SOLUTION KEY: ELECTRON PROFILE IN A NONLINEAR DIELECTRIC OXIDE

PROBLEM

Bombardment with argon ions leaves oxygen vacancies at a SrTiO₃ surface. In the model, their positive charge forms a sheet at x = 0, and the electrons they release fill the half-space x > 0, which holds no other charge. The following values at 10 K were made for this exercise and rounded as data are.

Electron density at depth x₁ = 1.0 nm: n₁ = 1.19 × 10²⁰ cm⁻³
Electron density at depth x₂ = 6.0 nm: n₂ = 1.80 × 10¹⁹ cm⁻³
Band bending between the surface and the deep interior: U_s = 106 meV
Sheet density of electrons: N_s = 6.1 × 10¹³ cm⁻²

The standard uncertainties are 3 % for each of n₁ and n₂, 3 meV for U_s and 2 × 10¹² cm⁻² for N_s. The four errors are independent, and the depths carry no error.

The model has three premises.

1. The lattice responds by E = A P³, and ε₀E is dropped against P, so that D = P.
2. The electrons obey the Thomas-Fermi law of a degenerate gas in three dimensions, with one isotropic parabolic band of mass m and two spin states.
3. Density, polarisation and band bending vanish deep in the solid.

(a) Derive n(x). (b) Infer the width d of the profile, the mass m and the coefficient A from n₁, n₂ and U_s. (c) Carry the data errors through to these parameters. (d) Test the model with N_s. (e) Predict the width after a further bombardment that raises the sheet density to 9.0 × 10¹³ cm⁻². (f) Check the premises with the inferred values.

Conventions: SI units; e > 0; x points into the solid; E and P are components along +x. The potential φ is zero deep inside, and U = eφ. The chemical potential lies at the band edge of the deep interior, so U(x) is also the local Fermi energy measured from the local band edge.

(a) THE PROFILE [8 marks]

Filling a sphere of radius k_F in wave-vector space with two spin states gives n = k_F³/(3π²). With U = ħ²k_F²/(2m), this becomes

U = B n^(2/3), B = ħ²(3π²)^(2/3)/(2m). (1)

Let N(x) be the number of electrons per area deeper than x. Then dN/dx = −n. Gauss's law dP/dx = −en, with P = 0 deep inside, gives

P = eN. (2)

The field is E = −dφ/dx, so eE = −dU/dx. With E = A P³ and (2),

dU/dx = −A e⁴ N³. (3)

Dividing (3) by dN/dx = −n removes x:

dU/dN = A e⁴ N³/n.

From (1), n = (U/B)^(3/2). Separating the variables gives

U^(3/2) dU = B^(3/2) A e⁴ N³ dN.

Both U and N vanish deep inside, so the constant of integration is zero:

U^(5/2) = (5/8) B^(3/2) A e⁴ N⁴. (4)

Inserting U = B n^(2/3) turns this into a local relation between n and N:

n = C N^(12/5), C = [5Ae⁴/(8B)]^(3/5). (5)

Now dN/dx = −C N^(12/5). Integrating from the surface, where N = N_s, gives

N^(−7/5) = N_s^(−7/5) + (7/5) C x.

Define the width d by

d = 5/(7C) · N_s^(−7/5). (6)

Then N = [(7/5) C (x + d)]^(−5/7), and by (5)

n(x) = n₀ [d/(x + d)]^(12/7), n₀ = n(0). (7)

The density therefore falls as (x + d)^(−12/7), and at fixed A and m the width varies as N_s^(−7/5). Integrating (7) over all depths gives

N_s = (7/5) n₀ d. (8)

Marks: 2 for (1) and (2), 1 for (3), 3 for (4) and (5), 2 for (6) to (8).

(b) INFERENCE OF THE PARAMETERS [7 marks]

Width. Taking (7) at both depths and dividing removes n₀:

r = (n₁/n₂)^(7/12) = (x₂ + d)/(x₁ + d).

Solving for d,

d = (x₂ − r x₁)/(r − 1). (9)

The data give r = 3.01 and d = 1.49 nm.

Surface density. Equation (7) at x₁ gives

n₀ = n₁ [(x₁ + d)/d]^(12/7) = 2.87 × 10²⁰ cm⁻³. (10)

Mass. The two densities fix d and n₀, and through (6) and (8) they fix C. But C depends on A/B, which is proportional to the product Am. The density profile alone thus cannot separate A from m. The band bending does so, because (1) at the surface reads

m = ħ²(3π²n₀)^(2/3)/(2U_s). (11)

The result is m = 1.50 m_e, with m_e the free-electron mass.

Coefficient A. Put U = U_s and N = N_s into (4), and use B^(3/2) = U_s^(3/2)/n₀:

A = 8 U_s n₀/(5 e⁴ N_s⁴).

The measured N_s is kept for the test in (d). Here N_s is replaced by (7/5) n₀ d from (8):

A = (8/5) (5/7)⁴ · U_s/(e⁴ n₀³ d⁴). (12)

This gives A = 9.24 × 10¹⁰ V m⁵ C⁻³.

For a dimensionless form, take P₀ = e/a² as the unit of polarisation, with a = 3.905 Å, the compiled room-temperature lattice constant (Yubo Zhang 2017). Here a serves as a fixed unit of length. Writing E = β P³/(ε₀P₀²) defines

β = ε₀ A P₀² = 0.903.

Marks: 2 for d, 1 for n₀, 2 for m with the reason why U_s is needed, 2 for A.

(c) PROPAGATION OF ERRORS [8 marks]

Let δ₁, δ₂ and u be the relative errors of n₁, n₂ and U_s. The errors are carried to first order. Abbreviate y₁ = x₁ + d, y₂ = x₂ + d and Δ = x₂ − x₁.

Width. The definition of r gives δr/r = (7/12)(δ₁ − δ₂). Differentiating (9) gives

∂d/∂r = −Δ/(r − 1)².

Since r − 1 = Δ/y₁ and r = y₂/y₁, it follows that

δd/d = −h (δ₁ − δ₂), h = 7 y₁ y₂/(12 d Δ). (13)

A common scale error of both densities, δ₁ = δ₂, leaves d unchanged. Here h = 1.46, and independent errors give a relative uncertainty of √2 h times that of one density, or 6.2 %.

Surface density. The logarithm of (10) is ln n₀ = ln n₁ + (12/7)[ln(x₁ + d) − ln d]. Its derivative with respect to d, apart from the direct dependence on n₁, is −(12/7) x₁/(d y₁). With (13),

δn₀/n₀ = (1 + g) δ₁ − g δ₂, g = x₁ y₂/(d Δ). (14)

Here g = 1.01, and the relative uncertainty of n₀ is 6.7 %. The extrapolation to the surface has raised it above the 3 % of each density.

Mass. From (11),

δm/m = (2/3) δn₀/n₀ − u. (15)

The two terms are independent. Their squares add to a relative uncertainty of 5.3 %.

Coefficient A. From (12), δA/A = u − 3 δn₀/n₀ − 4 δd/d. The errors of n₀ and d both stem from δ₁ and δ₂, so (13) and (14) must be inserted before any squares are added:

δA/A = u + (4h − 3g − 3) δ₁ − (4h − 3g) δ₂. (16)

The coefficient of δ₁ is −0.18 and that of δ₂ is −2.82. The relative uncertainty of A, and with it that of β at fixed a, is 8.9 %.

An answer that treats n₀ and d as independent finds 32 % instead. That value is too large, since it misses the partial cancellation between the terms −3 δn₀/n₀ and −4 δd/d. It earns no marks for this step.

Results with standard uncertainties:

d = 1.49 ± 0.09 nm
m = (1.50 ± 0.08) m_e
β = 0.90 ± 0.08

Marks: 2 for (13), 2 for (14), 1 for (15), 3 for (16) with its evaluation.

(d) TEST WITH THE SHEET DENSITY [3 marks]

The value of N_s has not been used so far. Equation (8) predicts it from the profile:

N_p = (7/5) n₀ d = 5.98 × 10¹³ cm⁻².

Adding the relative errors (13) and (14) gives

δN_p/N_p = (1 + g − h) δ₁ + (h − g) δ₂. (17)

The two coefficients sum to 1, as they must: a common scale error of the densities rescales the sheet density by the same factor. The relative uncertainty of N_p is 2.1 %.

The measured and predicted values differ by 0.49 times the combined standard uncertainty. They agree within that uncertainty, so this test gives no reason to reject the model.

Marks: 1 for N_p, 1 for (17), 1 for the comparison.

(e) PREDICTION FOR A FURTHER BOMBARDMENT [4 marks]

Assume that the further bombardment changes the charge of the sheet at x = 0 and leaves A and m as they are. Then C stays fixed, and (6) gives for the new sheet density N′

d′ = d (N_p/N′)^(7/5). (18)

With N′ = 9.0 × 10¹³ cm⁻², d′ = 0.840 nm. The layer becomes narrower because a larger sheet density gives a larger field, which binds the electrons more closely to the surface.

Depth x is varied in the plot of n(x) from (7), drawn for the sheet densities N_p = 5.98 × 10¹³ cm⁻² and N′ = 9.0 × 10¹³ cm⁻² with A and m held fixed. The points are the given densities n₁ and n₂, which determine the lower curve. The further bombardment raises the density most at the surface, and the two curves approach each other with increasing depth.

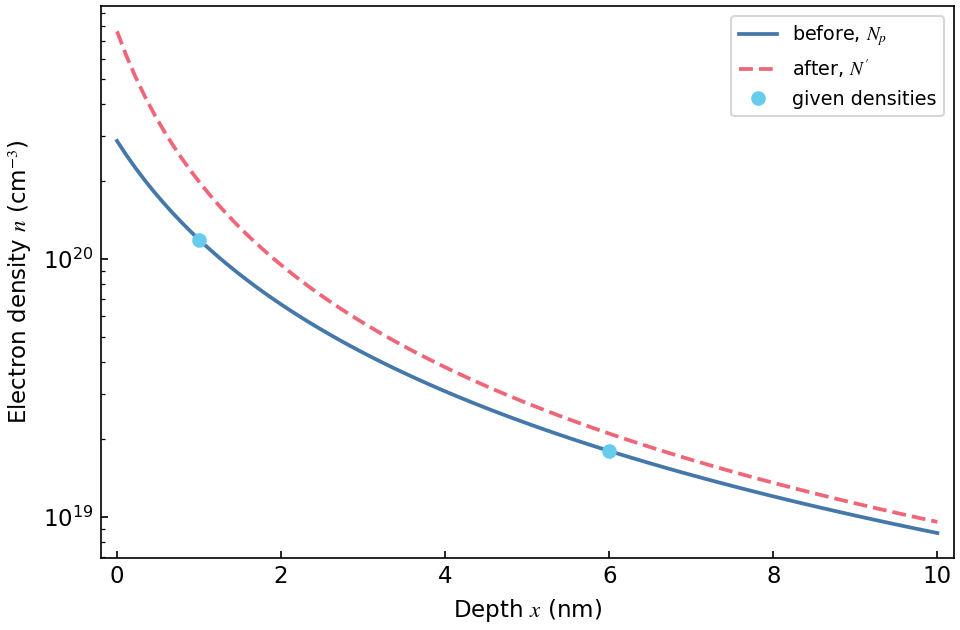

For an exactly specified N′, the relative error is that of d plus 7/5 times that of N_p:

δd′/d′ = [(7/5)(1 + g − h) − h] δ₁ + [h + (7/5)(h − g)] δ₂. (19)

This yields a relative uncertainty of 6.6 %, or d′ = 0.84 ± 0.06 nm. The band bending does not enter, since C follows from the density profile alone.

Marks: 2 for (18) with its value, 2 for (19) with its value.

(f) CHECK OF THE PREMISES [5 marks]

Vacuum term. The ratio of ε₀E to P is ε₀AP². It is largest at the surface, where P = eN_p, and there it equals 0.0075.

Linear response. A linear term would add P/(ε₀χ) to the field. Its ratio to the cubic term is

q = 1/(ε₀ χ A P²).

For an assumed susceptibility χ = 2 × 10⁴ of the cold model oxide, q = 0.067 at x₂. Since P varies as (x + d)^(−5/7), q grows as (x + d)^(10/7) and reaches 1 at a depth of 48 nm. The power law extended to all depths places 8.2 % of its electrons beyond that point. The inferred parameters and their uncertainties rest on the premise that the cubic law also holds for this part; the uncertainties in (c) contain data errors alone.

Degeneracy. The local Fermi energy at x₂ is U_s (n₂/n₀)^(2/3) = 16.7 meV. The ratio of k_BT to it is 0.052.

Slow variation. The Thomas-Fermi law takes the density as slowly varying over 1/k_F. The length over which (7) varies is of the order of x + d, so the product k_F(x + d) measures this premise. At the surface it equals 3.0. Because k_F varies as n^(1/3), the product grows as (x + d)^(3/7), and the premise is better met with increasing depth.

Marks: 1 for the vacuum term, 2 for the linear response, 1 for degeneracy, 1 for slow variation.